# Germanium enrichment at the crests of a strained alloy ripple

**Student:** A compressed Si$_{1-x}$Ge$_x$ film on Si has a rippled surface. You claim that its crests gain germanium. By how much?

**Lecturer:** Let $z$ run along the ripple, $y$ out of the film and $s$ along the ridges. The surface is $h=A\cos kz$ with $kA\ll1$. A thin surface layer can exchange Si and Ge laterally; the alloy below it stays at composition $x$. At a crest the layer's Ge fraction exceeds its mean $x$ by

$$\delta x=\frac{2(1+\nu)E\eta^2\Omega\,x^2(1-x)\,kA}{(1-\nu)k_BT}.$$

Here $E$ and $\nu$ are Young's modulus and Poisson's ratio, $\Omega$ is the volume per atomic site, and $\eta$ is the stress-free linear expansion per unit Ge fraction, relative to Si. Tensile stress is positive. The formula leaves out the stress that the layer creates by its own change of composition; we shall put that back at the end.

## First route: stress at the rippled surface

**Student:** Start with the flat film. What is its stress?

**Lecturer:** The film wants to be longer than the substrate by $\eta x$, so its elastic strain is $-\eta x$ in both in-plane directions. With a free surface,

$$\sigma_{zz}=\sigma_{ss}=\sigma_0=-\frac{E\eta x}{1-\nu},\qquad \sigma_{yy}=0.$$

Now ripple the surface. To first order its normal has components $(-h',1)$ along $(z,y)$. Zero traction requires, at $y=0$,

$$\delta\sigma_{yz}=\sigma_0h'=-\sigma_0kA\sin kz,\qquad \delta\sigma_{yy}=0.$$

The film and the thick substrate have equal elastic constants, so the added field is that of a homogeneous half-space $y<0$. Take the Airy function

$$\chi=-\sigma_0A\,y\,e^{ky}\cos kz,$$

with $\sigma_{zz}=\partial_y^2\chi$, $\sigma_{yy}=\partial_z^2\chi$ and $\sigma_{yz}=-\partial_y\partial_z\chi$. It is biharmonic, decays with depth and meets both surface conditions. At the surface it gives

$$\delta\sigma_{zz}=-2\sigma_0kA\cos kz.$$

**Student:** Does the stress along the ridges relax by the same amount?

**Lecturer:** No. The ripple does not vary along $s$, so $\delta\varepsilon_{ss}=0$. Hooke's law with $\delta\sigma_{yy}=0$ then gives $\delta\sigma_{ss}=\nu\,\delta\sigma_{zz}$. The trace changes by

$$\delta(\mathrm{tr}\,\sigma)=(1+\nu)\,\delta\sigma_{zz}=\frac{2(1+\nu)E\eta x\,kA}{1-\nu}\cos kz.$$

It is positive at a crest: the compression there is weaker.

**Student:** That is mechanics. Why should an atom care about the trace?

**Lecturer:** At fixed stress, the Gibbs energy per unit volume contains the term $-\eta x\,\mathrm{tr}\,\sigma$, because composition expands the lattice equally in three directions. The elastic constants do not depend on $x$, so the purely elastic term contributes nothing to the derivative with respect to $x$. For an ideal solution, replacing one Si atom by Ge therefore costs

$$M=M_0+k_BT\ln\frac{x_s}{1-x_s}-\Omega\eta\,\mathrm{tr}\,\sigma,$$

where $x_s$ is the local Ge fraction in the layer and $M_0$ is a constant. Exchange equilibrium makes $M$ uniform along the surface. Linearise about $x_s=x$:

$$\frac{k_BT}{x(1-x)}\,\delta x_s-\Omega\eta\,\delta(\mathrm{tr}\,\sigma)=\delta M.$$

Average over one period. The mean composition is fixed and the stress term averages to zero, so $\delta M=0$. Hence

$$\delta x_s=\frac{x(1-x)\Omega\eta}{k_BT}\,\frac{2(1+\nu)E\eta x\,kA}{1-\nu}\cos kz.$$

Setting $\cos kz=1$ gives the stated enrichment. A trough loses the same amount.

**Student:** Where do the two powers of $\eta$ come from?

**Lecturer:** One comes from the film's misfit stress, the other from the size change when Ge replaces Si. Reversing the sign of $\eta$ would reverse both, so the product would still favour Ge at the crest.

## Second route: modulate the composition of a flat film

**Student:** I could rewrite that argument as an energy and call it a second proof. Can you avoid the stress field of the ripple altogether?

**Lecturer:** Yes. Keep the surface flat and modulate the composition instead. Put a thin sheet of thickness $t$ at depth $d$, with Ge fraction $x+c\cos kz$. Find the strain it makes at the surface, then ask what energy is gained by adding material at the crests and removing it from the troughs.

The sheet has an extra stress-free strain $\eta c\cos kz$. First let it sit in an infinite solid. Write the displacement as $\mathbf u=\nabla\phi$. Mechanical equilibrium is satisfied by

$$\nabla^2\phi=\frac{1+\nu}{1-\nu}\,\eta c\cos kz$$

inside the sheet and $\nabla^2\phi=0$ outside. For a thin sheet, $\partial_y\phi$ therefore jumps by the right-hand side times $t$. The solution above the sheet is

$$\phi=-B\,e^{-k(y+d)}\cos kz,\qquad B=\frac{(1+\nu)\eta ct}{2k(1-\nu)}.$$

**Student:** But your solid has a free surface at $y=0$.

**Lecturer:** So we cancel the tractions there. Let $G=E/[2(1+\nu)]$ and $P=2Gk^2Be^{-kd}$. Outside the sheet the stresses are $2G\,\partial_i\partial_j\phi$, so at $y=0$

$$\sigma_{yy}=-P\cos kz,\qquad \sigma_{yz}=-P\sin kz.$$

Add the field of the Airy function

$$\chi_2=\left(-\frac{P}{k^2}+\frac{2Py}{k}\right)e^{ky}\cos kz.$$

At the surface it supplies $\sigma_{yy}=P\cos kz$ and $\sigma_{yz}=P\sin kz$, which remove the tractions, and also $\sigma_{zz}=3P\cos kz$. By Hooke's law in plane strain its contribution to $\varepsilon_{zz}$ is

$$\frac{(1-\nu)3P-\nu P}{2G}\cos kz=\frac{(3-4\nu)P}{2G}\cos kz.$$

The infinite-solid field contributes $\partial_z^2\phi=(P/2G)\cos kz$. The sum is

$$\varepsilon_{zz}=\frac{4(1-\nu)P}{2G}\cos kz=2(1+\nu)\eta ctk\,e^{-kd}\cos kz.$$

**Student:** How does a strain on a flat surface tell you about a ripple?

**Lecturer:** Add a sliver of alloy of height $\delta h$ to a free surface. Strain it first to match the surface, which costs the local elastic energy density $w$ times $\delta h$. Letting the solid then relax changes the energy at second order in $\delta h$. Thus $w$ is the first-order energy cost per unit added height.

The sheet changes $w$ at the surface by

$$\delta w=\sigma_0\,\varepsilon_{zz},$$

because $\varepsilon_{ss}$ is unchanged and $\sigma_{yy}=0$. Multiply by $A\cos kz$ and average over a period. The energy per unit area that couples shape to composition is

$$U_{Ac}=\tfrac12A\sigma_0\,2(1+\nu)\eta ctk\,e^{-kd}.$$

For a surface layer, let $kd\to0$ after taking the term linear in $A$:

$$U_{Ac}=-\frac{(1+\nu)E\eta^2x\,ct\,kA}{1-\nu}.$$

**Student:** The sheet was flat, yet the real layer follows the ripple. Have you changed the problem?

**Lecturer:** Not at this order. The unperturbed stress is the same at every height in the film, so shifting parts of the sheet vertically by $A\cos kz$ does not alter its coupling to that stress. The coupling to the ripple's own field is already proportional to $Ac$; the shift alters it at order $A^2c$.

Now include mixing. The layer has $t/\Omega$ sites per unit area. The second derivative of the ideal mixing free energy per site is $k_BT/[x(1-x)]$. Terms linear in the modulation average to zero, leaving

$$F_{\rm mix}=\frac{t}{\Omega}\,\frac{k_BT\,c^2}{4x(1-x)}.$$

Minimise $F_{\rm mix}+U_{Ac}$ with respect to $c$:

$$\frac{t\,k_BT\,c}{2\Omega x(1-x)}=\frac{(1+\nu)E\eta^2x\,t\,kA}{1-\nu}.$$

The thickness cancels, and $c$ equals the $\delta x$ of the first route.

## A numerical ripple

**Student:** Put numbers in.

**Lecturer:** Take $x=$ 0.3 at 650 °C, with amplitude 1 nm and wavelength 100 nm. The model has assumed parameters $E=$ 130 GPa, $\nu=$ 0.3, $\eta=$ 0.042 and $\Omega=$ 0.02 nm³. Then $kA=$ 0.0628, and the crest enrichment is $\delta x=$ 0.00529. The model's layer has a Ge fraction of 0.3053 at the crest and 0.2947 in the trough.

**Student:** You linearised the logarithm. Is small $kA$ enough for that?

**Lecturer:** The shift of $\ln[x_s/(1-x_s)]$ must also be small. At the crest it is

$$S=\frac{\delta x}{x(1-x)},$$

here 0.0252. Keeping the logarithm, with $M$ held at its flat-surface value, gives an enrichment of 0.00532, which agrees with the linear value within one part in a hundred.

**Student:** And the layer's own elastic reaction?

**Lecturer:** A coherent layer that gains Ge is compressed further. With $kt\ll1$ the solid below holds its in-plane dimensions, so the modulation adds the elastic energy per unit area

$$U_{cc}=\frac{tE\eta^2c^2}{2(1-\nu)}.$$

Including this in the minimisation gives

$$c=\frac{\delta x}{1+r},\qquad r=\frac{2E\eta^2\Omega x(1-x)}{(1-\nu)k_BT}.$$

For the model $r=$ 0.216, and the enrichment falls to 0.00435. The stated formula is the limit $r\ll1$.

The mean Ge fraction $x$ runs from 0 to 1 in the figure, which shows the crest enrichment with and without the layer's elastic reaction; the temperature stays at 650 °C, the amplitude at 1 nm, the wavelength at 100 nm, and the assumed parameters keep their values. Both curves vanish for pure Si and pure Ge and peak on the Ge-rich side. The reaction lowers the enrichment at every composition in between.

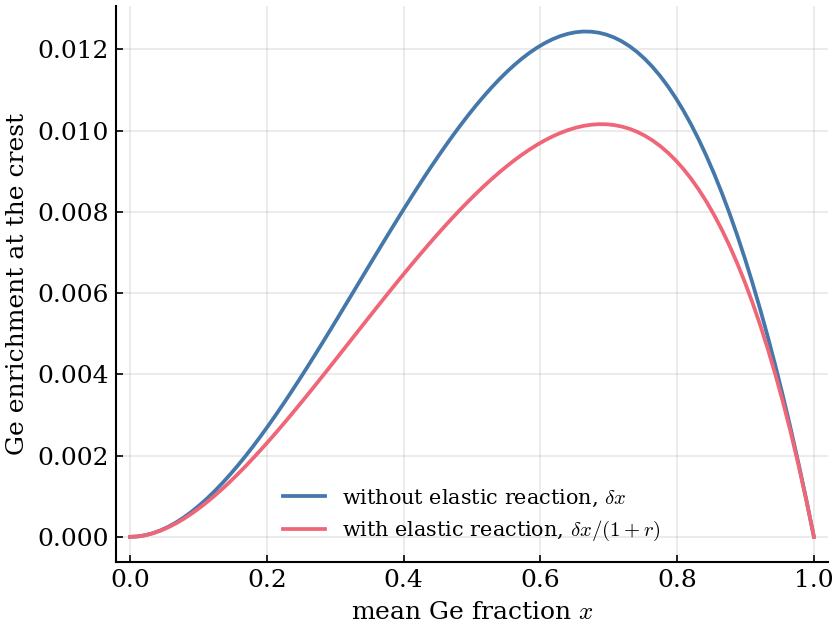

## What each route assumes

**Student:** Which premises do the two arguments share?

**Lecturer:** Both use these:

- Elasticity is linear and isotropic, with the same constants in film and substrate, and the substrate is thick.
- The film is coherent, its stress-free expansion is linear in $x$, and the ripple is uniform along its ridges.
- The layer is an ideal solution with $kt\ll1$, $kA\ll1$ and $S\ll1$. Its mean composition is fixed, and its own elastic reaction is omitted.
- Surface stress is absent, and the surface energy does not depend on composition.

**Student:** And where do they differ?

**Lecturer:** The first route assumes local exchange equilibrium: one exchange potential, evaluated with the local stress, is uniform along the layer. It needs the elastic field of a rippled surface with uniform composition.

The second assumes that the layer minimises a total free energy at fixed ripple shape and fixed Ge content. It needs the elastic field of a flat surface with modulated composition, and the rule that adding material costs the local elastic energy density. The coefficient of $Ac$ in the energy can be reached from either side, which is why the two elastic problems lead to the same enrichment.